# Composition drift by co-depletion along a silicon-germanium deposition tube

Silane and germane flow together through a tube and deposit a silicon-germanium film on every surface they pass. If germane is consumed with a larger rate constant than silane, the gas loses a larger fraction of its germane than of its silane, and the film composition drifts along the tube. The film ratio follows as a function of the silane conversion, with an exponent fixed by the ratio of the two rate constants.

## 1. Premises and conventions

The axial coordinate is $z$, with the inlet at $z=0$. The subscripts S and G denote silane and germane, and a further subscript 0 denotes the inlet value. $F_S$, $F_G$ and $F_T$ are the molar flows (moles per time) of silane, germane and the whole gas. The total pressure is $P(z)$, and $a(z)$ is the depositing area per unit length of tube, wafers and walls together. $R_S$ and $R_G$ are the moles of Si and Ge deposited per area and time.

The derivation rests on six premises.

1. **Steady state.** Flows, pressures and rates do not change with time.
2. **Plug flow.** The gas composition is uniform over each cross-section, and all species are carried along the tube at the common gas velocity, without axial diffusion.
3. **Ideal gas.** A partial pressure is the mole fraction times the total pressure.
4. **Surface consumption.** Silane and germane are lost by deposition alone. The overall reactions are
$$\mathrm{SiH_4\to Si+2\,H_2},\qquad \mathrm{GeH_4\to Ge+2\,H_2},$$
and every deposited Si or Ge atom stays in the film.
5. **First-order rates.** At each position, all depositing surfaces obey
$$R_S=k_S(z)\,p_S,\qquad R_G=k_G(z)\,p_G. \tag{1}$$
6. **Constant ratio.** The quotient $q=k_G/k_S$ is a positive constant along the tube.

The coefficient $k_S(z)$ may vary with position in any way that leaves it positive and integrable. Premise 6 then makes $k_G(z)$ vary in proportion. One case covered by this form is a fraction $\theta(z)$ of free surface sites that multiplies both rates: with $k_S=\kappa_S\theta$ and $k_G=\kappa_G\theta$, the common factor cancels and $q=\kappa_G/\kappa_S$.

The silane conversion is the fraction of the silane feed consumed between the inlet and $z$:
$$X(z)=1-\frac{F_S(z)}{F_{S0}}. \tag{2}$$

The film composition is expressed by the atom ratio $r=\mathrm{Ge/Si}$ and by the germanium fraction $x=\mathrm{Ge/(Ge+Si)}=r/(1+r)$. The inlet gas ratio is $\rho_0=p_{G0}/p_{S0}$. Both feeds are positive.

## 2. From partial pressures to molar flows

Under plug flow all species share one velocity, so the mole fraction of a species equals its share of the total molar flow. With premise 3,
$$p_S=P\,\frac{F_S}{F_T},\qquad p_G=P\,\frac{F_G}{F_T}. \tag{3}$$

Division of the two relations removes $P$ and $F_T$:
$$\frac{p_G}{p_S}=\frac{F_G}{F_S},\qquad \rho_0=\frac{F_{G0}}{F_{S0}}. \tag{4}$$

The gas ratio is therefore the ratio of molar flows, even though the reactions release hydrogen and change the total flow.

The atoms deposited at $z$ arrive in the proportion $R_G:R_S$. Steady state keeps this proportion constant during growth, so the film at $z$ has
$$r=\frac{R_G}{R_S}=\frac{k_G p_G}{k_S p_S}=q\,\frac{F_G}{F_S}. \tag{5}$$

The remaining task is to find $F_G/F_S$ as a function of $X$.

## 3. Balances and their solution

Consider the slice of tube between $z$ and $z+dz$. Its depositing area is $a\,dz$. One mole of silane is lost for each mole of Si deposited, and the same holds for germane and Ge. Hence
$$\frac{dF_S}{dz}=-aR_S,\qquad \frac{dF_G}{dz}=-aR_G. \tag{6}$$

Insertion of equations (1) and (3), with $k_G=qk_S$, gives
$$\frac{dF_S}{dz}=-\frac{a k_S P}{F_T}\,F_S,\qquad
\frac{dF_G}{dz}=-q\,\frac{a k_S P}{F_T}\,F_G. \tag{7}$$

The same positional factor stands in both equations. Its integral defines a dimensionless exposure
$$\tau(z)=\int_0^z\frac{a(z')\,k_S(z')\,P(z')}{F_T(z')}\,dz'. \tag{8}$$

The product $F_S e^{\tau}$ has the derivative
$$\frac{d}{dz}\left(F_Se^{\tau}\right)=e^{\tau}\left(\frac{dF_S}{dz}+F_S\frac{d\tau}{dz}\right)=0,$$
because $d\tau/dz=ak_SP/F_T$. It therefore keeps its inlet value $F_{S0}$. The product $F_Ge^{q\tau}$ is constant for the same reason. Thus
$$F_S=F_{S0}\,e^{-\tau},\qquad F_G=F_{G0}\,e^{-q\tau}. \tag{9}$$

At every finite exposure both flows are positive, so $0\le X<1$, and the divisions by $F_S$ are legitimate. Equations (2) and (9) give $e^{-\tau}=1-X$. Elimination of $\tau$ yields
$$\frac{F_G}{F_{G0}}=(1-X)^q. \tag{10}$$

The germane conversion is accordingly
$$X_G=1-(1-X)^q. \tag{11}$$

## 4. The film ratio

Equation (10) and $F_S=F_{S0}(1-X)$ give the gas ratio
$$\frac{F_G}{F_S}=\rho_0\,(1-X)^{q-1}.$$

Equation (5) multiplies it by $q$:
$$\boxed{\,r(X)=q\,\frac{p_{G0}}{p_{S0}}\,(1-X)^{q-1}\,} \tag{12}$$

At the inlet the film ratio is $q\rho_0$. The factor $q$ expresses the preference of deposition for one of the two gases, and the factor $(1-X)^{q-1}$ expresses the resulting depletion.

The direction of the drift follows by differentiation:
$$\frac{dr}{dX}=-(q-1)\,\frac{r}{1-X}. \tag{13}$$

Since $a$, $k_S$, $P$ and $F_T$ are positive, $\tau$ and hence $X$ increase with $z$. The ratio therefore falls downstream for $q>1$, stays constant for $q=1$ and rises downstream for $q<1$.

The direction of the drift, derived in equation (13), is illustrated by plotting equation (12) as $r/\rho_0$ against the silane conversion, with $q$ held at 4, 2, 1 and 1/2. Each curve starts at the value $q$; the curves for $q=4$ and $q=2$ fall, the one for $q=1$ is flat, and the one for $q=1/2$ rises. The curve for $q=4$ starts highest and ends lowest, because a stronger preference for germane also depletes it faster.

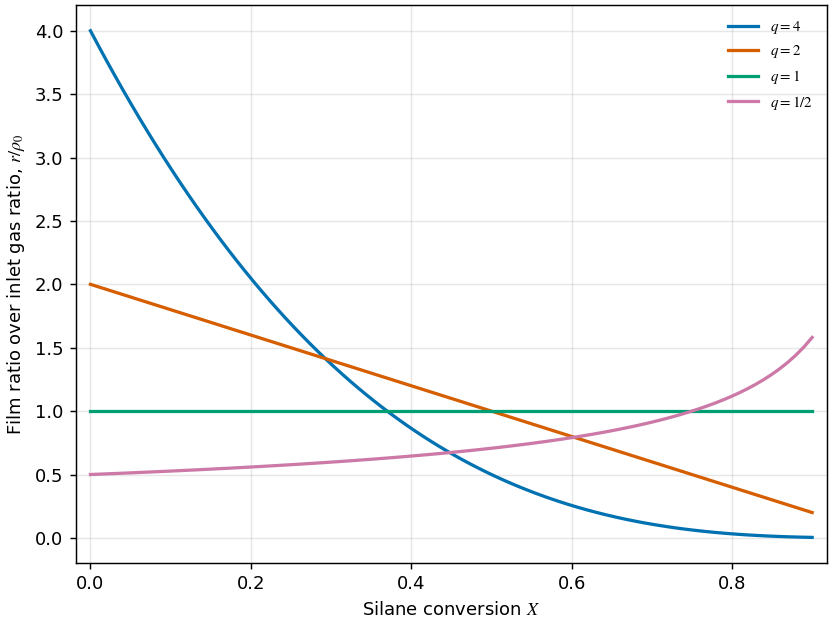

For the germanium fraction, $dx/dr=1/(1+r)^2$ and $x(1-x)=r/(1+r)^2$. Together with equation (13) they give
$$\frac{dx}{dX}=-(q-1)\,\frac{x(1-x)}{1-X}. \tag{14}$$

The fraction $x$ thus drifts in the same direction as $r$.

## 5. Atom balance and mean composition

Let $\bar r(X)$ be the ratio of all Ge atoms to all Si atoms deposited between the inlet and the position of conversion $X$. The deposited amounts per time are $F_{G0}-F_G$ and $F_{S0}-F_S$, so equations (2) and (10) give
$$\bar r(X)=\frac{F_{G0}-F_G}{F_{S0}-F_S}=\rho_0\,\frac{1-(1-X)^q}{X}. \tag{15}$$

The local result must lead to the same mean. An increment $dX$ deposits $F_{S0}\,dX$ moles of Si per time and $r$ times as many moles of Ge. The accumulated Ge, divided by $F_{S0}$, is
$$\int_0^X r(X')\,dX'=q\rho_0\int_0^X(1-X')^{q-1}dX'
=\rho_0\left[1-(1-X)^q\right].$$

Division by $X$ reproduces equation (15).

As $X\to0$, the expansion $(1-X)^q=1-qX+\dots$ gives $\bar r\to q\rho_0$, the inlet film ratio. As $X\to1$, $\bar r\to\rho_0$: complete consumption deposits the two elements in the proportion of the feed.

For $q>1$ and $0<X<1$, the inequality $(1-X)^q<1-X$ makes the numerator in equation (15) larger than $X$. Hence $\bar r>\rho_0$, and the deposited film as a whole is richer in germanium than the feed.

The local film ratio passes through the feed ratio where $q(1-X)^{q-1}=1$. For $q>1$ this occurs at
$$X_*=1-q^{-1/(q-1)}. \tag{16}$$

Upstream of this point the local film ratio exceeds $\rho_0$; downstream it is smaller.

A tolerance on the drift fixes a largest conversion. Let the ratio be allowed to fall by a fraction $\delta$ of its inlet value, with $0<\delta<1$ and $q>1$. The condition $(1-X)^{q-1}\ge1-\delta$ is equivalent to
$$X\le X_\delta=1-(1-\delta)^{1/(q-1)}. \tag{17}$$

## 6. Where the axial rate profile enters

Equation (12) contains neither $a(z)$, $k_S(z)$ nor $P(z)$. Two tubes with the same $q$ and $\rho_0$ deposit the same film ratio at positions of equal silane conversion, whatever their rate profiles. The profile determines the position at which a given conversion is reached.

To obtain that position, the total molar flow is needed. Each reaction removes one mole of hydride and releases two moles of hydrogen, a net gain of one mole. With the inlet mole fractions $y_S=F_{S0}/F_{T0}$ and $y_G=F_{G0}/F_{T0}$,
$$\frac{F_T}{F_{T0}}=1+y_SX+y_G\left[1-(1-X)^q\right]. \tag{18}$$

Equation (2) turns the silane balance in equation (7) into
$$\frac{dX}{dz}=\frac{ak_SP}{F_T}\,(1-X).$$

Multiplication by $F_T/[F_{T0}(1-X)]$ and integration from the inlet give
$$\lambda(z)\equiv\frac1{F_{T0}}\int_0^z ak_SP\,dz'
=\int_0^X\frac{1+y_SX'+y_G[1-(1-X')^q]}{1-X'}\,dX'. \tag{19}$$

The three parts of the right-hand integral are
$$\int_0^X\frac{dX'}{1-X'}=-\ln(1-X),\qquad
\int_0^X\frac{X'\,dX'}{1-X'}=-\ln(1-X)-X,$$
$$\int_0^X\frac{1-(1-X')^q}{1-X'}\,dX'=-\ln(1-X)-\frac{1-(1-X)^q}{q}.$$

Their weighted sum is
$$\lambda=-(1+y_S+y_G)\ln(1-X)-y_SX-\frac{y_G}{q}\left[1-(1-X)^q\right]. \tag{20}$$

The integrand in equation (19) is positive, so $\lambda$ increases with $X$ and each value of $\lambda$ belongs to one conversion. Two profiles with equal $\lambda$ at the outlet therefore have equal outlet conversion and equal outlet composition, for the same feed and the same $q$. Between inlet and outlet, the same sequence of compositions is stretched differently along $z$.

## 7. The role of the constant ratio

Suppose premise 6 is replaced by a ratio $q(z)$ that varies along the tube. Division of the balances by their flows gives $d\ln F_G/dz=q(z)\,d\ln F_S/dz$, and integration gives
$$\frac{F_G}{F_{G0}}=\exp\left[-\int_0^z\frac{q(z')}{1-X(z')}\,\frac{dX}{dz'}\,dz'\right]. \tag{21}$$

Here each value of $q$ is weighted by the fraction of the remaining silane that is consumed at its position. A change of the rate profile changes these weights, so the final conversion alone no longer determines the gas ratio. For constant $q$, the factor leaves the integral, the remaining integral is $-\ln(1-X)$, and equation (10) returns.

If $q_-\le q(z)\le q_+$ throughout, the integral in equation (21) lies between $-q_-\ln(1-X)$ and $-q_+\ln(1-X)$. Equation (5) then bounds the local film ratio:
$$q(z)\rho_0(1-X)^{q_+-1}\le r(z)\le q(z)\rho_0(1-X)^{q_--1}. \tag{22}$$

The two bounds coincide when $q_-=q_+$, which is the case of equation (12).

## 8. Numerical illustration

A model tube is isothermal at 500 °C and has an assumed constant rate ratio $q=$ 4. The feed contains silane at a mole fraction $y_S=$ 0.2 and germane at $y_G=$ 0.01; the remainder is hydrogen. The silane conversion at the outlet is set to 0.3. The results belong to this model.

The inlet gas ratio is $\rho_0=y_G/y_S=$ 0.0500. Equation (12) gives a film ratio of 0.200 at the inlet and 0.0686 at the outlet. The corresponding germanium fractions are 0.167 and 0.0642. The outlet ratio is 0.343 times the inlet ratio.

To show the role of the profile, let $s=z/L$, where $L$ is the tube length, and write $d\lambda/ds=\lambda_L\,g(s)$. Profile A is uniform, $g_A=1$. Profile B rises threefold along the tube, $g_B=(1+2s)/2$. Both integrate to 1 over the tube. Equation (20) at the outlet conversion gives $\lambda_L=$ 0.370 for both.

With $w=\lambda(X)/\lambda_L$, profile A reaches conversion $X$ at $s_A=w$. Profile B reaches it where $(s_B+s_B^2)/2=w$, whose positive root is
$$s_B=\frac{\sqrt{1+8w}-1}{2}.$$

| Silane conversion $X$ | Position $s_A$ | Position $s_B$ | Film ratio Ge/Si | Germanium fraction $x$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.200 | 0.167 |
| 0.1 | 0.288 | 0.409 | 0.146 | 0.127 |
| 0.2 | 0.618 | 0.719 | 0.102 | 0.0929 |
| 0.3 | 1 | 1 | 0.0686 | 0.0642 |

At the two intermediate conversions profile B places the film farther downstream than profile A, while the film ratio at each conversion is the same for both.

Equation (11) gives a germane conversion of 0.760 at the outlet. By equation (15), the mean ratio of all deposited atoms is 0.127, above the feed ratio. The local film ratio would equal the feed ratio at $X_*=$ 0.370, beyond the outlet conversion, so the film is richer in germanium than the feed throughout this tube. If the ratio may fall by a fraction $\delta=$ 0.1 of its inlet value, equation (17) limits the silane conversion to 0.0345.